# Reactant flux in a spherical undercut: limits and scaling

**Student:** F atoms enter a round hole in a nitride mask and have hollowed out a sphere in the germanium. The bottom faces the hole and the shoulders hide beside it. How can the flux be the same on both?

**Lecturer:** Fix the premises first. The cavity is a sphere of radius $R$ lacking one cap, whose area is a fraction $f$ of the full sphere. The mask has zero thickness, and its hole, of radius $a$, coincides with the flat mouth. Atoms arrive isotropically, with flux $J_0$ per unit area of the mouth plane. They cross the cavity without collisions. At each impact an atom reacts with probability $S$, or else leaves with a cosine distribution. The state is steady, and $J$ counts all impacts per wall area.

An area $dA'$ emitting flux $E$ by the cosine law delivers to a wall point at distance $d$

$$dJ=E\,\frac{\cos\theta\cos\theta'}{\pi d^2}\,dA'=\frac{E\,dA'}{4\pi R^2}.$$

The second step holds because a chord meets both radii at the same angle, with $\cos\theta=\cos\theta'=d/2R$. The shoulder sees the mouth obliquely but from nearby, and the two effects cancel.

**Student:** The mouth is a flat disc, not part of the sphere.

**Lecturer:** Every ray from the disc to the wall, traced backwards, also crosses the missing cap. The disc and the cap fill the same solid angle, and an isotropic inflow has the same intensity along each of these rays. So the cap may stand in as an emitter of flux $J_0$, and the direct flux is $fJ_0$. Adding re-emission gives

$$J=fJ_0+\frac{1-S}{4\pi R^2}\int_{\rm wall}J\,dA'.$$

The right side does not depend on position, so $J$ is uniform. The wall covers a fraction $1-f$ of the sphere, hence

$$\boxed{\frac{J}{J_0}\equiv g=\frac{f}{f+S-fS}}$$

## Which groups matter

**Student:** Where did the size go?

**Lecturer:** With mean free path $\lambda$, dimensional analysis allows $g=\Phi(S,\,a/R,\,\lambda/R)$. Collisionless flight is the limit $\lambda/R\to\infty$, which leaves $S$ and $a/R$. The cap has height $2Rf$, so $a^2=4R^2f(1-f)$. For an undercut, $f<1/2$, this gives

$$f=\tfrac12\left(1-\sqrt{1-a^2/R^2}\right).$$

Scaling $a$ and $R$ together changes nothing. The flux then depends on one combination:

$$g=\frac1{1+\Lambda},\qquad \Lambda=\frac{S(1-f)}{f}.$$

**Student:** And how many of the entering atoms react?

**Lecturer:** The wall area is $4\pi R^2(1-f)$ and the mouth area $4\pi R^2f(1-f)$. The reacted fraction is therefore

$$\eta=\frac{SJ}{fJ_0}=\frac1{1+u},\qquad u=\frac{f(1-S)}{S}.$$

## The regimes

**Lecturer:** Expanding $g$ gives the leading terms and first corrections:

| Regime | Flux ratio $g$ |
|---|---|
| $S\to0$, fixed $f$ | $1-S(1-f)/f$ |
| $S\to1$, fixed $f$ | $f\,[1+(1-f)(1-S)]$ |
| $f\to0$, fixed $S$ | $(f/S)\,[1-f(1-S)/S]$ |
| $f\to1$, fixed $S$ (shallow dish) | $1-S(1-f)$ |

**Student:** Take a tiny mouth and an almost inert wall. The first row says $g=1$, the third says $g=0$.

**Lecturer:** The limits do not commute. If $f$ and $S$ vanish at fixed ratio $r=S/f$, then $g\to1/(1+r)$. Sending $S$ to zero first means $r\to0$; closing the mouth first means $r\to\infty$.

**Student:** Could a cavity fall between the expansions?

**Lecturer:** No. The first row begins a geometric series in $-\Lambda$, the third a geometric series in $-u$. Since $\Lambda u=(1-f)(1-S)<1$ for $f$ and $S$ between 0 and 1, at least one of them converges. The error is known too: cut after the first correction, the series give $g(1-\Lambda^2)$ and $g(1-u^2)$.

**Student:** I control the radius, not $f$.

**Lecturer:** For a wide cavity, $f=(a^2/4R^2)(1+a^2/4R^2+\dots)$, so

$$g=\frac{a^2}{4SR^2}\left[1-\frac{(1-2S)\,a^2}{4SR^2}+\dots\right].$$

The flux falls as $R^{-2}$, and the correction changes sign at $S=1/2$. At the other end, $R\to a$, the cavity is a hemisphere. With $w=\sqrt{1-a^2/R^2}$,

$$g=\frac1{1+S}\left[1-\frac{2S}{1+S}\,w+\dots\right],\qquad w\simeq\sqrt{2(R-a)/a}.$$

The first drop in flux goes as the square root of the excess radius.

## Where the crossovers lie

**Student:** So is the crossover at $\Lambda=1$ or at $u=1$?

**Lecturer:** They answer different questions. At $\Lambda=1$ the wall flux is half of $J_0$. At $u=1$ half of the entering atoms react. The mouth fractions are $f=S/(1+S)$ and $f=S/(1-S)$, and $a^2=4R^2f(1-f)$ turns them into radii:

$$R_g=\frac{a(1+S)}{2\sqrt S},\qquad R_\eta=\frac{a(1-S)}{2\sqrt{S(1-2S)}}.$$

The first lies in the undercut range for $S<1$, the second for $S<1/3$. For $S\to0$ both tend to $a/(2\sqrt S)$.

**Student:** A more reactive wall must etch faster, though. Double $S$, double the rate.

**Lecturer:** Let each reacted atom remove a volume $\omega$. The wall recedes at $v=\omega SJ=\omega J_0f\eta$, which cannot exceed $\omega J_0f$. The local exponents are

$$\frac{\partial\ln v}{\partial\ln S}=g,\qquad \frac{\partial\ln v}{\partial\ln f}=\eta.$$

Doubling $S$ nearly doubles the rate where $g$ is near 1. Where $g$ is small, the supply through the mouth sets the rate.

## Numbers for a model germanium cavity

**Student:** Show me.

**Lecturer:** Take a hole of radius 250 nm and F atoms of mass 19 amu at 300 K and partial pressure 0.2 Pa. A Maxwellian gas supplies

$$J_0=\frac{p}{\sqrt{2\pi mk_BT}},$$

which is 6.98 × 10¹⁷ cm⁻² s⁻¹. For the model wall, assume $S=$ 0.1 and $\omega=$ 0.006 nm³. With an assumed mean free path of 5 mm, the largest cavity below has $2R/\lambda=$ 0.00160; the calculation sets this ratio to zero.

| $R$ (nm) | $f$ | $\Lambda$ | $g$ | $\eta$ | $v$ (nm/s) |
|---|---|---|---|---|---|
| 300 | 0.224 | 0.347 | 0.742 | 0.332 | 3.11 |
| 1000 | 0.0159 | 6.20 | 0.139 | 0.875 | 0.582 |
| 4000 | 9.78 × 10⁻⁴ | 102 | 0.00969 | 0.991 | 0.0406 |

The crossovers are at $R_g=$ 435 nm and $R_\eta=$ 398 nm. The first cavity lies below both, the other two above both.

The flux ratio $g$ falls and the reacted fraction $\eta$ rises as the cavity widens, plotted here against $R$ for a fixed hole radius of 250 nm and $S=$ 0.1. With increasing radius, $\eta$ crosses one half first, at $R_\eta$, and $g$ follows at $R_g$. In the narrow interval between these radii, both quantities exceed one half.

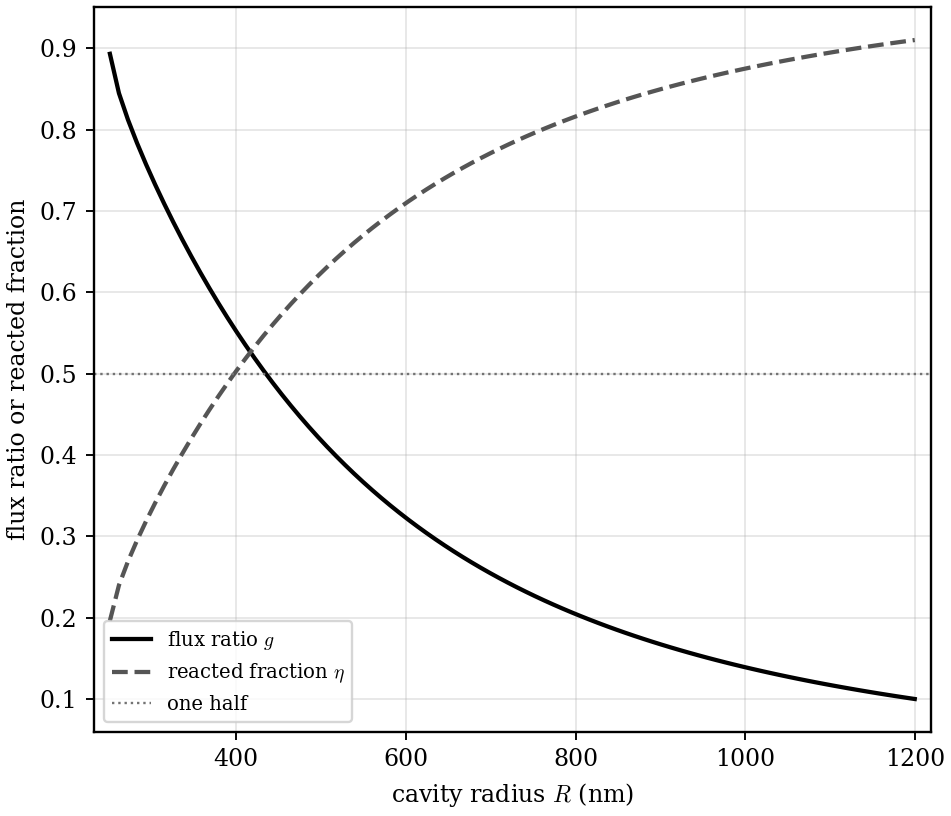

**Student:** Then test the small-mouth formula on the middle one.

**Lecturer:** The leading term $f/S$ gives 0.159, and the first correction brings it to 0.136, against the full value 0.139.

**Student:** And my doubled $S$?

**Lecturer:** In that cavity it multiplies the rate by 1.07. Each rate belongs to the stated sphere at that instant. If the wall recedes uniformly, the sphere grows about a fixed centre and its edge moves outward beneath the mask. The mask's underside is then exposed, and the next instant needs a new geometry.